# Superradiant rate of excitons in chains and layers, and its saturation

## Problem

Identical molecules with parallel transition dipoles share one electronic excitation.

1. Express the radiative rate of an arbitrary one-exciton state by the rate $\gamma_0$ of a single molecule.
2. Show that an aggregate much smaller than the wavelength has a state with rate $N\gamma_0$.
3. Find the rate for a chain of $N$ molecules and its limit $N\to\infty$, for dipoles along and across the chain.
4. Find the corresponding limit for a square layer with in-plane dipoles.
5. Evaluate the decay time for a model of an anthracene surface-layer exciton.

## Premises and conventions

- Molecule $n$ sits at $\mathbf r_n$ and has one excited state. Its transition dipole is $d\,\hat{\mathbf u}$, with $d$ and the unit vector $\hat{\mathbf u}$ real and equal for all molecules.
- The state $|n\rangle$ has molecule $n$ excited and all others in the ground state. The exciton is $|\psi\rangle=\sum_n c_n|n\rangle$ with $\sum_n|c_n|^2=1$.
- The surroundings are vacuum, and the field starts without photons. The coupling is $V=-\sum_n \mathbf d_n\cdot\mathbf E(\mathbf r_n)$, where $\mathbf d_n$ is the dipole operator of molecule $n$.
- All exciton states considered emit at the same frequency $\omega_0=ck_0$, with $k_0=2\pi/\lambda$. The rate $\gamma_0$ refers to one molecule emitting at this frequency.
- Rates are population rates, taken to second order in $V$ (golden rule). The response of the field is treated as memoryless, which presupposes rates much smaller than $\omega_0$.
- Emission is the sole decay channel. Vibrations, disorder and scattering are left out.

For a finite aggregate, $\Gamma$ is the rate at which the prepared state $|\psi\rangle$ begins to emit. In an infinite lattice, translation symmetry forbids coupling between Bloch states of different wavevector. With a memoryless field, the population of such a state then decays as $e^{-\Gamma t}$.

## Solution 1: rate of an arbitrary exciton state

In a quantisation volume $\mathcal V$ the field is

$$\mathbf E(\mathbf r)=i\sum_{\mathbf q\sigma}\sqrt{\frac{\hbar\omega_q}{2\varepsilon_0\mathcal V}}\;\mathbf e_{\mathbf q\sigma}\left(b_{\mathbf q\sigma}e^{i\mathbf q\cdot\mathbf r}-b^\dagger_{\mathbf q\sigma}e^{-i\mathbf q\cdot\mathbf r}\right),$$

with real polarisation vectors $\mathbf e_{\mathbf q\sigma}\perp\mathbf q$ and $\omega_q=cq$. The amplitude for emission of one photon follows by linearity:

$$\langle g,1_{\mathbf q\sigma}|V|\psi,0\rangle=i\,d\,\sqrt{\frac{\hbar\omega_q}{2\varepsilon_0\mathcal V}}\,(\mathbf e_{\mathbf q\sigma}\cdot\hat{\mathbf u})\sum_n c_n e^{-i\mathbf q\cdot\mathbf r_n}.$$

The golden rule reads

$$\Gamma=\frac{2\pi}{\hbar^2}\sum_{\mathbf q\sigma}\left|\langle g,1_{\mathbf q\sigma}|V|\psi,0\rangle\right|^2\delta(\omega_q-\omega_0).$$

Three operations evaluate it. Let $\mathbf s=\mathbf q/q$ be the direction of emission.

- The two polarisation vectors and $\mathbf s$ form an orthonormal basis, so $\sum_\sigma(\mathbf e_{\mathbf q\sigma}\cdot\hat{\mathbf u})^2=1-(\mathbf s\cdot\hat{\mathbf u})^2$.
- The mode sum becomes $\mathcal V(2\pi)^{-3}\int q^2\,dq\,d\Omega$.
- The radial integral is $\int q^2\,cq\,\delta(cq-\omega_0)\,dq=k_0^3$.

Hence

$$\Gamma=\frac{d^2k_0^3}{8\pi^2\varepsilon_0\hbar}\int d\Omega\,\left[1-(\mathbf s\cdot\hat{\mathbf u})^2\right]\left|\sum_n c_ne^{-ik_0\mathbf s\cdot\mathbf r_n}\right|^2 .$$

For one molecule the last factor is 1 and the angular integral is $8\pi/3$. This gives

$$\gamma_0=\frac{d^2k_0^3}{3\pi\varepsilon_0\hbar}.$$

Division of the two expressions yields the working formula

$$\boxed{\;\Gamma=\gamma_0\int d\Omega\;p(\mathbf s)\,|A(\mathbf s)|^2,\qquad p(\mathbf s)=\frac{3}{8\pi}\left[1-(\mathbf s\cdot\hat{\mathbf u})^2\right],\qquad A(\mathbf s)=\sum_nc_ne^{-ik_0\mathbf s\cdot\mathbf r_n}\;}$$

with $\int p\,d\Omega=1$. Thus $p$ is the angular distribution of a single dipole, and $|A|^2$ carries the interference between molecules.

**Sum rule.** Let $c_n^{(\nu)}$, $\nu=1,\dots,N$, be an orthonormal basis of exciton states. Completeness gives $\sum_\nu|A_\nu(\mathbf s)|^2=\sum_n|e^{-ik_0\mathbf s\cdot\mathbf r_n}|^2=N$ for every direction. Therefore

$$\sum_{\nu=1}^N\Gamma_\nu=N\gamma_0 .$$

Interference redistributes the rate among the states and leaves their mean at $\gamma_0$.

## Solution 2: aggregate much smaller than the wavelength

Place the origin inside the aggregate. If $k_0|\mathbf r_n|\ll1$ for all $n$, every phase factor tends to 1, and

$$\Gamma\to\gamma_0\left|\sum_nc_n\right|^2\le N\gamma_0 .$$

The bound is the Cauchy–Schwarz inequality. Equality requires equal amplitudes, $c_n=N^{-1/2}$ up to a common phase. This symmetric state is the bright state:

$$\boxed{\;\Gamma_{\text{bright}}=N\gamma_0\qquad(\text{size}\ll\lambda)\;}$$

A state orthogonal to it has $\sum_nc_n=0$, so its rate vanishes in the same limit. This agrees with the sum rule, since the bright state already takes the whole sum $N\gamma_0$.

## Solution 3: chain

### Finite chain

Let $\mathbf r_n=na\,\hat{\mathbf z}$ with $n=0,\dots,N-1$, and take $c_n=N^{-1/2}e^{ikna}$ with $|k|\le\pi/a$. Write $u=\mathbf s\cdot\hat{\mathbf z}$. The geometric sum gives

$$|A|^2=F_N(x),\qquad x=(k-k_0u)a,\qquad F_N(x)=\frac1N\left|\sum_{n=0}^{N-1}e^{inx}\right|^2=\frac{\sin^2(Nx/2)}{N\sin^2(x/2)} .$$

Collecting terms with equal index difference $m$ gives the equivalent form

$$F_N(x)=1+2\sum_{m=1}^{N-1}\left(1-\frac mN\right)\cos mx .$$

Four properties follow from these two forms:

- $F_N$ is even and has period $2\pi$.
- $0\le F_N\le N$.
- $\int_{-\pi}^{\pi}F_N\,dx=2\pi$, since the cosines integrate to zero.
- For $\delta\le|x|\le2\pi-\delta$, $F_N(x)\le 1/[N\sin^2(\delta/2)]$, which tends to zero as $N\to\infty$.

Since $|A|^2$ depends on $u$ alone, the azimuth can be integrated out of $p$. For axial dipoles $(\mathbf s\cdot\hat{\mathbf u})^2=u^2$. For transverse dipoles $(\mathbf s\cdot\hat{\mathbf u})^2=(1-u^2)\cos^2\varphi$, whose azimuthal mean is $(1-u^2)/2$. The resulting weights are

$$w_\parallel(u)=\tfrac34(1-u^2),\qquad w_\perp(u)=\tfrac38(1+u^2),$$

and the finite-chain rate is

$$\Gamma_N(k)=\gamma_0\int_{-1}^{1}w(u)\,F_N\big((k-k_0u)a\big)\,du .$$

Inserting the cosine form of $F_N$ turns this into a sum over pairs. The part odd in $u$ drops out, leaving

$$\Gamma_N(k)=\gamma_0\left[1+2\sum_{m=1}^{N-1}\left(1-\frac mN\right)\cos(mka)\,g(mk_0a)\right],\qquad g(z)=\int_{-1}^1w(u)\cos(zu)\,du,$$

$$g_\parallel(z)=\frac{3(\sin z-z\cos z)}{z^3},\qquad g_\perp(z)=\frac32\left(\frac{\sin z}{z}+\frac{\cos z}{z^2}-\frac{\sin z}{z^3}\right).$$

Both functions tend to 1 for $z\to0$. With $k=0$ and $Nk_0a\ll1$ the bracket becomes $1+2\sum_{m=1}^{N-1}(1-m/N)=N$, in agreement with Solution 2.

### Infinite chain

Assume $k_0a<\pi$, that is $a<\lambda/2$. As $u$ runs from $-1$ to $1$, $x$ covers the interval from $(k-k_0)a$ to $(k+k_0)a$. Since $|x|\le(|k|+k_0)a<2\pi$, the one possible peak of $F_N$ in this interval is at $x=0$, that is at $u=k/k_0$.

**Case $|k|<k_0$.** The peak lies inside the interval. Outside $|x|<\delta$ the integrand tends uniformly to zero. Inside, $w$ differs from $w(k/k_0)$ by an amount that vanishes with $\delta$, while $\int_{-\delta}^{\delta}F_N\,dx\to2\pi$. With $du=-dx/(k_0a)$ and the limits put in ascending order,

$$\gamma(k)=\lim_{N\to\infty}\Gamma_N(k)=\gamma_0\,\frac{2\pi}{k_0a}\,w\!\left(\frac k{k_0}\right).$$

**Case $|k|>k_0$.** The interval does not contain $x=0$, so the integrand tends uniformly to zero and $\gamma(k)=0$.

The results are

$$\boxed{\;\gamma_\parallel(k)=\gamma_0\frac{3\pi}{2k_0a}\left(1-\frac{k^2}{k_0^2}\right),\qquad\gamma_\perp(k)=\gamma_0\frac{3\pi}{4k_0a}\left(1+\frac{k^2}{k_0^2}\right)\qquad(|k|<k_0)\;}$$

and zero for $k_0<|k|\le\pi/a$. At $|k|=k_0$ the peak sits at the end of the interval and, $F_N$ being even, contributes half its area. The limit there is $0$ for axial dipoles and $3\pi\gamma_0/(4k_0a)$ for transverse ones.

**Physical content.** The phase pattern of the exciton fixes the photon wavevector component along the chain. Emission goes into the cone $\cos\theta=k/k_0$. For $|k|>k_0$ no photon of frequency $\omega_0$ has the required component.

**Check by the sum rule.** The mean over the Brillouin zone must be $\gamma_0$:

$$\frac a{2\pi}\int_{-k_0}^{k_0}\gamma_\parallel\,dk=\frac{3\gamma_0}{4k_0}\cdot\frac{4k_0}3=\gamma_0,\qquad \frac a{2\pi}\int_{-k_0}^{k_0}\gamma_\perp\,dk=\frac{3\gamma_0}{8k_0}\cdot\frac{8k_0}3=\gamma_0 .$$

### Saturation

At $k=0$ the infinite-chain rates are

$$\gamma_\parallel(0)=\frac{3\lambda}{4a}\gamma_0,\qquad\gamma_\perp(0)=\frac{3\lambda}{8a}\gamma_0 .$$

The law $N\gamma_0$ of the short chain would reach these values at the lengths $Na=3\lambda/4$ and $3\lambda/8$. The wavelength therefore sets the length at which growth with $N$ gives way to a constant.

The number of molecules $N$ is varied in the plot of the finite-chain rate $\Gamma_N(0)/\gamma_0$, with $k=0$ and the assumed values $a=$ 0.7 nm and $\lambda=$ 400 nm held fixed. For both dipole orientations the rate first follows the short-chain law $N$, then bends away from it and levels off at the infinite-chain value, which is twice as high for axial as for transverse dipoles.

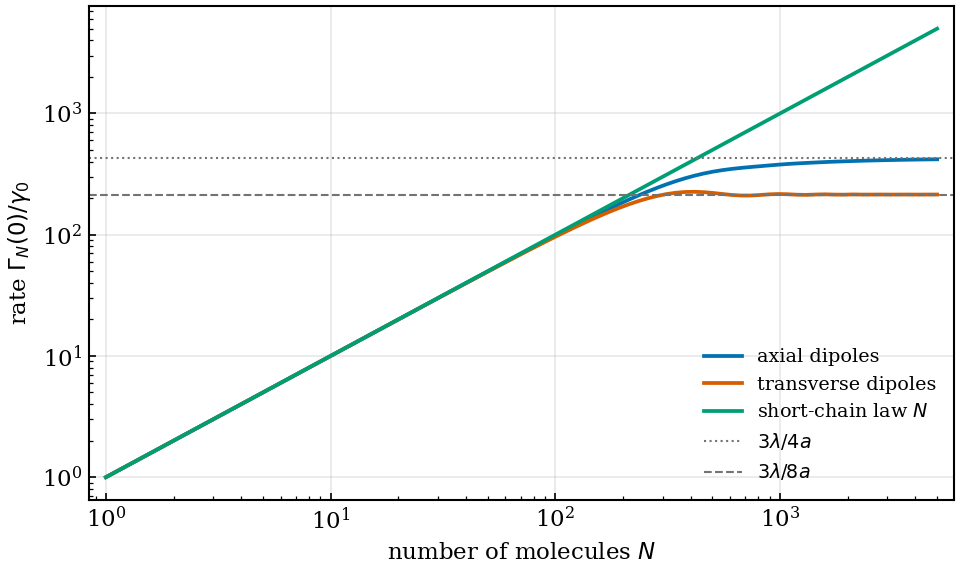

For axial dipoles a bound holds at every $N$. First, $F_N\le N$ gives $\Gamma_N(0)\le N\gamma_0$. Second, $w_\parallel(u)\le w_\parallel(0)=3/4$, and $k_0a<\pi$ implies

$$\int_{-1}^1F_N(k_0au)\,du\le\frac1{k_0a}\int_{-\pi}^{\pi}F_N\,dx=\frac{2\pi}{k_0a}.$$

Together,

$$\Gamma_N(0)\le\gamma_0\,\min\!\left(N,\frac{3\lambda}{4a}\right)\qquad\text{(axial dipoles)}.$$

## Solution 4: square layer with in-plane dipoles

Take $M\times M$ molecules with spacing $a$ in the $xy$ plane, $N=M^2$, and amplitudes $c_{\mathbf r}=M^{-1}e^{i\mathbf K\cdot\mathbf r}$ with $|K_x|,|K_y|\le\pi/a$. The double sum factorises:

$$|A|^2=F_M(X)\,F_M(Y),\qquad X=(K_x-k_0s_x)a,\quad Y=(K_y-k_0s_y)a .$$

Use the in-plane components of $\mathbf s$ as integration variables. On each hemisphere $d\Omega=ds_x\,ds_y/|s_z|$, and for in-plane dipoles $p$ is the same on both. With $\mathbf s_\parallel=(s_x,s_y)$, adding the hemispheres gives

$$\Gamma_M(\mathbf K)=\gamma_0\int_{|\mathbf s_\parallel|<1}W(\mathbf s_\parallel)\,F_M(X)F_M(Y)\,ds_x\,ds_y,\qquad W=\frac3{4\pi}\,\frac{1-(\mathbf s_\parallel\cdot\hat{\mathbf u})^2}{\sqrt{1-s_\parallel^2}} .$$

Again let $k_0a<\pi$, so that $|X|,|Y|<2\pi$ and the peaks at $X=0$ and $Y=0$ are the ones within reach.

**Regions away from the peak.** Where $|X|\ge\delta$, $F_M(X)\le C/M$ with $C$ independent of $M$. The weight is singular at the rim $s_\parallel=1$, but its integral along a line is bounded:

$$\int W\,ds_x\le\frac3{4\pi}\int\frac{ds_x}{\sqrt{1-s_y^2-s_x^2}}=\frac34 .$$

The variable $Y$ covers a length $2k_0a<2\pi$, so $\int F_M(Y)\,ds_y\le2\pi/(k_0a)$. The region contributes at most $\gamma_0(C/M)(3/4)\,2\pi/(k_0a)$, which tends to zero. The region $|Y|\ge\delta$ is treated in the same way.

**Region of the peak.** For $|\mathbf K|<k_0$ the point $\mathbf s_\parallel=\mathbf K/k_0$ lies inside the disc, where $W$ is continuous. Each factor $F_M$ contributes $2\pi/(k_0a)$, so

$$\gamma(\mathbf K)=\gamma_0\left(\frac{2\pi}{k_0a}\right)^2W\!\left(\frac{\mathbf K}{k_0}\right)=\gamma_0\,\frac{3\pi}{k_0^2a^2}\,\frac{1-(\mathbf K\cdot\hat{\mathbf u})^2/k_0^2}{\sqrt{1-K^2/k_0^2}}\qquad(|\mathbf K|<k_0).$$

For $|\mathbf K|>k_0$ the peak lies outside the disc and $\gamma(\mathbf K)=0$. At $\mathbf K=0$, with $k_0=2\pi/\lambda$,

$$\boxed{\;\gamma(0)=\frac{3\pi}{k_0^2a^2}\gamma_0=\frac{3\lambda^2}{4\pi a^2}\,\gamma_0\;}$$

**Check by the sum rule.** With $\boldsymbol\kappa=\mathbf K/k_0$ and $\varphi$ the angle between $\boldsymbol\kappa$ and $\hat{\mathbf u}$,

$$\frac{a^2}{4\pi^2}\int\gamma\,d^2K=\frac{3\gamma_0}{4\pi}\int_0^1\!\!\int_0^{2\pi}\frac{1-\kappa^2\cos^2\varphi}{\sqrt{1-\kappa^2}}\,\kappa\,d\varphi\,d\kappa=\frac{3\gamma_0}{4\pi}\left(2\pi-\frac{2\pi}3\right)=\gamma_0 .$$

**Saturation.** A layer much smaller than $\lambda$ has the rate $M^2\gamma_0$ at $\mathbf K=0$. This law reaches the infinite-layer value at the area $M^2a^2=3\lambda^2/(4\pi)$. The saturated enhancement is thus the number of molecules in an area set by the wavelength.

**Form without $\gamma_0$.** Inserting $\gamma_0=d^2k_0^3/(3\pi\varepsilon_0\hbar)$ gives

$$\gamma(0)=\frac{d^2k_0}{\varepsilon_0\hbar a^2}.$$

The saturated rate is proportional to the squared dipole per unit area.

## Solution 5: model of an anthracene surface-layer exciton

The surface layer is modelled as an infinite square lattice with one molecule per cell, parallel in-plane dipoles and vacuum on both sides. The response of the crystal below is left out. All parameters are assumed: wavelength $\lambda=$ 400 nm, spacing $a=$ 0.7 nm and single-molecule radiative lifetime $1/\gamma_0=$ 25 ns. The results belong to this model.

**Condition.** $k_0a=$ 0.0110, which is below $\pi$, so the layer formula applies.

**Enhancement.**

$$\frac{\gamma(0)}{\gamma_0}=\frac{3\lambda^2}{4\pi a^2}=7.80 × 10⁴$$

**Rate and decay time.** The rate is $\gamma(0)=$ 3.12 × 10¹² s$^{-1}$, and the decay time is

$$\tau=\frac1{\gamma(0)}=0.321\ \text{ps}.$$

The nanosecond lifetime of the single molecule has become a decay in less than a picosecond. The ratio $\gamma(0)/\omega_0=$ 6.62 × 10⁻⁴ is small, as the memoryless treatment presupposes.

**Line width.** The exciton amplitude decays as $e^{-\gamma(0)t/2}$. Its Fourier transform has a squared modulus proportional to $[(\omega-\omega_0)^2+\gamma(0)^2/4]^{-1}$, a Lorentzian of full width $\gamma(0)$ at half maximum. In energy this is $\hbar\gamma(0)=$ 2.05 meV.

**Finite domain.** Consider a square domain with an assumed $M=$ 200 molecules along each side, hence a side of 140 nm. Let $\hat{\mathbf u}$ point along $x$. The rate of its uniform state is

$$\Gamma_M(0)=\gamma_0\,\frac3{8\pi}\int d\Omega\,(1-s_x^2)\,F_M(k_0as_x)\,F_M(k_0as_y).$$

Numerical integration gives the following comparison.

| Quantity | Rate divided by $\gamma_0$ | Inverse rate (ps) |
|---|---|---|
| Small-aggregate law $M^2$ | 40000 | 0.625 |
| Domain, $\Gamma_M(0)$ | 3.15 × 10⁴ | 0.794 |
| Infinite layer, $\gamma(0)$ | 7.80 × 10⁴ | 0.321 |

The domain rate lies below both the small-aggregate law and the saturated value. The two laws cross at a side of $\lambda\sqrt{3/(4\pi)}=$ 195 nm. For the infinite model layer the radiative decay time at $\mathbf K=0$ is **0.321 ps**.